PATH AVERAGING WITH A CORRELATION FLOOR
Limits and scaling for an inverter delay line in a time-to-digital converter

Premises and result

An edge enters a line of N inverters at time zero. Inverter i delays it by t_i. Tap k, the output of inverter k, switches at

D_k = t_1 + t_2 + … + t_k.

The converter samples the taps when a stop edge arrives and reads the elapsed time from how far the first edge has come.

Conventions:
• Averages run over an ensemble of fabricated lines. Within one line each t_i is a fixed number; time-dependent noise is left out.
• Every t_i has mean m > 0 and standard deviation s > 0. Rising and falling edges share these values.
• Every pair i ≠ j has correlation ρ, so Cov(t_i, t_j) = ρs².
• c = s/m is the relative spread of one stage.
• R = σ_N/(Nm) is the relative spread of the whole line, with σ_N² = Var D_N.

The variance of a sum is the sum of all covariances. There are N diagonal terms s² and N(N−1) off-diagonal terms ρs²:

σ_N² = N s² [1 + (N−1)ρ].

Divide by (Nm)² and take the root:

R = c √{[1 + (N−1)ρ]/N}.   (A)

Regroup the bracket as (1−ρ) + Nρ:

R² = c² [ρ + (1−ρ)/N].   (B)

For fixed ρ ≥ 0 and N → ∞, R → c√ρ. With ρ > 0 this is a floor above zero; with ρ = 0 the limit is zero.

Where the floor comes from

For 0 ≤ ρ ≤ 1 the premises are met by

t_i = m + G + u_i,

with G and all u_i mutually uncorrelated and of zero mean, Var G = ρs², Var u_i = (1−ρ)s². G is common to the line, u_i is private to the stage. Check: Var t_i = s², and two stages share G alone, so their covariance is ρs².

Sum over the line:

D_N = Nm + NG + Σu_i.

• Shared part: standard deviation N s√ρ, growing as N.
• Private part: standard deviation s√[N(1−ρ)], growing as √N.
• The mean grows as N. Division by it leaves the shared part constant and shrinks the private part as 1/√N.

Since G is fixed within one line, repeating a reading on that line does not average it away.

Dimensional analysis

The quantities are σ_N, m, s (times) and N, ρ (pure numbers). One dimension and three times leave two independent ratios, so

R = f(s/m, N, ρ).

Two further arguments fix f.

Shift. Adding the same constant to every delay changes m but no variance. Hence σ_N does not depend on m, and dimensions demand σ_N = s φ(N, ρ). Then R = (s/m) φ/N: R is linear in c at every N and ρ.

Interpolation. The covariance sum is linear in ρ, so φ² is a straight line in ρ. Two points determine it:
• ρ = 0: variances add, φ² = N.
• ρ = 1: all deviations are equal, φ² = N².

Therefore φ² = (1−ρ)N + ρN², which is (B) again.

One scaling variable

Take 0 < ρ < 1. The two terms of (B) are equal at

N_c = (1−ρ)/ρ = 1/ρ − 1.

Here N is treated as continuous; N_c may be fractional, or below 1 when ρ > 1/2. With x = N/N_c,

R/(c√ρ) = √(1 + 1/x).   (C)

Lines of any c, ρ and N fall on this one curve. Its logarithmic slope is

d ln R/d ln N = −1/[2(1+x)].

• x → 0: slope −1/2, independent averaging.
• x = 1: slope −1/4, and R = √2 × floor.
• x → ∞: slope 0, no more averaging.

The number of independent stages that would give the same R is

N_eff = (c/R)² = N/[1 + (N−1)ρ] → 1/ρ.

A long correlated line averages no better than 1/ρ independent stages.

A bound for the expansions

For z ≥ 0, the error of √(1+z) ≈ 1 + z/2 follows from the identity

1 + z/2 − √(1+z) = [√(1+z) − 1]²/2.

The right side is not negative, so √(1+z) − 1 ≤ z/2. Put this back into the right side:

0 ≤ 1 + z/2 − √(1+z) ≤ z²/8.

The first-order form overestimates the root, by at most z²/8.

Regimes of N, at fixed 0 < ρ < 1

Long line, N ≫ N_c. Use z = N_c/N:

R = c√ρ [1 + N_c/(2N) − N_c²/(8N²) + …].

The floor is approached from above, as 1/N. The absolute spread is

σ_N = s√ρ [N + N_c/2 + O(1/N)].

It grows like a fully shared error on a line that is N_c/2 stages longer.

Short line, N ≪ N_c. This needs N_c ≫ 1, hence ρ ≪ 1. Use z = x = N/N_c:

R = c√[(1−ρ)/N] [1 + N/(2N_c) + …].

Single stage, N = 1. R = c for every ρ; there is no pair to correlate.

Crossover. The leading forms c√ρ and c√[(1−ρ)/N] meet at N = N_c.

Regimes of ρ, at fixed N ≥ 2

Weak correlation, 0 ≤ (N−1)ρ ≪ 1:

R = (c/√N) [1 + (N−1)ρ/2 + …].

The expansion parameter is (N−1)ρ, not ρ. A small ρ does not by itself justify independent averaging.

Intermediate, 1/N ≪ ρ ≪ 1, which needs a long line:

R = c√ρ [1 + (1−ρ)/(2Nρ) + …].

Nearly full correlation, ρ = 1−ε with 0 ≤ ε ≪ 1:

R = c√[1 − ε(N−1)/N] = c [1 − ε(N−1)/(2N) + O(ε²)].

At ε = 0 averaging gains nothing.

Crossover. Shared and private variances of the line are equal at ρ_c = 1/(N+1), from ρ = (1−ρ)/N.

Negative correlation. A variance cannot be negative, so

ρ ≥ −1/(N−1).

The bound is reached by t_i = m + v_i − v̄, where the v_i are uncorrelated with equal variance and v̄ is their average: these deviations sum to zero and R = 0. Just above it, with ρ = −1/(N−1) + η,

R = c√[(N−1)η/N],

a square-root rise. A fixed negative ρ therefore limits the length to N ≤ 1 + 1/|ρ|. The limit N → ∞ at fixed ρ requires ρ ≥ 0.

Regimes of c

R itself has no crossover in c; it is linear. A second scale enters when σ_N is compared with the mean tap step m. Ask for the length N_1 at which σ_N = m:

c² N [1 + (N−1)ρ] = 1.

Set N = yN_c and g = ρ/[c²(1−ρ)²]. The condition becomes y² + y = g, so

N_1 = N_c [√(1+4g) − 1]/2.

Small spread, g ≫ 1:

N_1 = 1/(c√ρ) − N_c/2 + O(c).

The shared error sets the length, which scales as 1/c.

Large spread, g ≪ 1:

N_1 = [1/(c²(1−ρ))] (1 − g + …).

The private errors set the length, which scales as 1/c². For N_1 ≥ 1 one needs c ≤ 1, so this regime requires small ρ.

Crossover. The leading forms y = √g and y = g meet at g = 1, that is at

c* = √ρ/(1−ρ).

Numbers for the delay line

Model line: N = 64 inverters, with assumed mean delay m = 10 ps, assumed spread s = 0.5 ps and assumed correlation ρ = 0.05. All results below belong to this model.

Relative stage spread c: 5 %
Mean line delay Nm: 640 ps
Crossover length N_c: 19
Scaling variable x = N/N_c: 3.37
Line spread R: 1.27 %
Floor c√ρ: 1.12 %
Independent-stage value c/√N: 0.625 %
Absolute spread σ_N: 8.15 ps
Equivalent independent stages N_eff: 15.4

The line is longer than N_c, so the shared part carries the larger share of its variance: x/(1+x) = 77.1 %. Treating the stages as independent would understate R by a factor 2.04.

Length scan at the same c and ρ:

N | R (%) | c/√N (%) | R/floor | log slope
4 | 2.68 | 2.50 | 2.40 | −0.413
16 | 1.65 | 1.25 | 1.48 | −0.271
64 | 1.27 | 0.625 | 1.14 | −0.114
256 | 1.16 | 0.312 | 1.04 | −0.0345
1024 | 1.13 | 0.156 | 1.01 | −0.00911

Each row has four times the stages of the row above. The independent value halves each time; R settles on the floor.

The full spread R bends away from the falling private part c√[(1−ρ)/N] and flattens towards the floor c√ρ as the line gets longer. All three are plotted against N, with c = 5 % and ρ = 0.05 held fixed. The two leading forms cross at N_c = 19, where R lies a factor √2 above both.

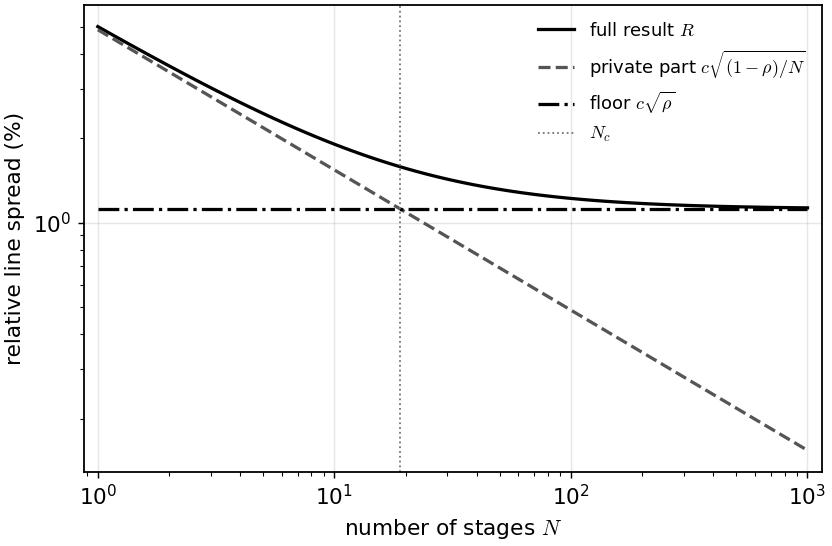

Correlation scan at N = 64 and the same c. "Weak" is the first-order form for (N−1)ρ ≪ 1; "floor" is c√ρ with its first correction.

ρ | R (%) | weak (%) | floor (%)
0.001 | 0.644 | 0.645 | 1.39
0.01 | 0.798 | 0.822 | 0.887
0.1 | 1.69 | 2.59 | 1.69
1 | 5 | 20.3 | 5

The crossover is at ρ_c = 0.0154. Below it the weak form is the closer one in this table, above it the floor form.

Tap-step criterion. Here c* = 0.235, and c lies below it. The condition σ_N = m gives N_1 = 80.4; the small-spread form 1/(c√ρ) − N_c/2 gives 79.9. The chosen line is shorter than N_1, so σ_N stays below one mean step.

Length needed for a target

Solve (B) for N at a wanted spread R_t:

N = (1−ρ)c²/(R_t² − ρc²).

A finite positive solution with 0 < ρ < 1 needs R_t > c√ρ. The length diverges as the target nears the floor. With R_t = (1+δ)c√ρ,

N = N_c/[δ(2+δ)],

which is N_c/(2δ) to leading order for δ ≪ 1.

Model line:
• δ = 0.1 gives N = 90.5, rounded up to the next whole stage in a design.
• R_t = 1.2 % gives N = 125.
• R_t = 1.0 % lies below the floor. No length reaches it at these c and ρ.

Which part to reduce? Write R² = A + B/N with A = ρc² (shared) and B = (1−ρ)c² (private). Halving the shared standard deviation removes three quarters of A from R². Halving the private one removes three quarters of B/N. The first removes more when A > B/N, that is when N > N_c.

For the model line, halving the shared part gives R = 0.827 %; halving the private part gives R = 1.16 %.

Calibrating the line removes the floor

Measure the full delay D_N of each line without error and assign to tap k the time (k/N)D_N. The remaining tap error is

e_k = D_k − (k/N)D_N.

Insert t_i = m + G + u_i. The terms km and kG cancel. What remains is a weighted sum of private parts: weight 1 − k/N for the first k stages, −k/N for the other N−k. The squared weights add to

k(1−k/N)² + (N−k)(k/N)² = k(1−k/N).

Hence

Var e_k = (1−ρ)s² k(1−k/N).

• The error vanishes at k = N, where the line was calibrated.
• For even N it is largest at k = N/2, with standard deviation σ_mid = (s/2)√[N(1−ρ)].
• Relative to the full line delay, σ_mid/(Nm) = (c/2)√[(1−ρ)/N], which tends to zero.

Compared with the end-of-line error before calibration,

σ_mid/σ_N = 1/[2√(1+x)].

For x → 0 the ratio tends to 1/2; for x ≫ 1 it falls as 1/(2√x). The benefit thus has the same crossover N_c as R.

The condition σ_mid = m gives a new length scale,

N_cal = 4/[c²(1−ρ)].

Since k(1−k/N) ≤ N/4, no tap of a line with N ≤ N_cal has a standard deviation above m. As c → 0 at fixed ρ > 0, N_cal grows as 1/c² while N_1 grows as 1/c.

Model line: σ_mid = 1.95 ps against σ_N = 8.15 ps, a ratio of 0.239. The length scale moves from N_1 = 80.4 to N_cal = 1680.

The floor depends on the average correlation

Let the correlations ρ_ij differ from pair to pair while m and s stay equal. The covariance sum depends on their average ρ̄ over all pairs i ≠ j, and (A) holds with ρ replaced by ρ̄. A floor survives if ρ̄ tends to a positive limit as N → ∞.

Example without a floor: ρ_ij = a^|i−j| with 0 < a < 1. There are 2(N−d) ordered pairs at distance d, so

Σ_{i≠j} ρ_ij = 2 Σ_{d=1}^{N−1} (N−d)a^d = 2[Na(1−a) − a(1−a^N)]/(1−a)².

This grows as N, whereas the number of pairs grows as N². So ρ̄ → 0, and

R → (c/√N) √[(1+a)/(1−a)]   (leading order for N → ∞).

This decaying positive correlation raises the prefactor but keeps the 1/√N law. A positive correlation that is equal for all pairs produces the floor.

Summary of scales

N_c = (1−ρ)/ρ: averaging gives way to the floor.
ρ_c = 1/(N+1): the same crossover, read at fixed length.
c* = √ρ/(1−ρ): N_1 changes from 1/c to 1/c² scaling.
N_1: the uncalibrated end-of-line error equals one mean step.
N_cal = 4/[c²(1−ρ)]: the calibrated mid-line error equals one mean step.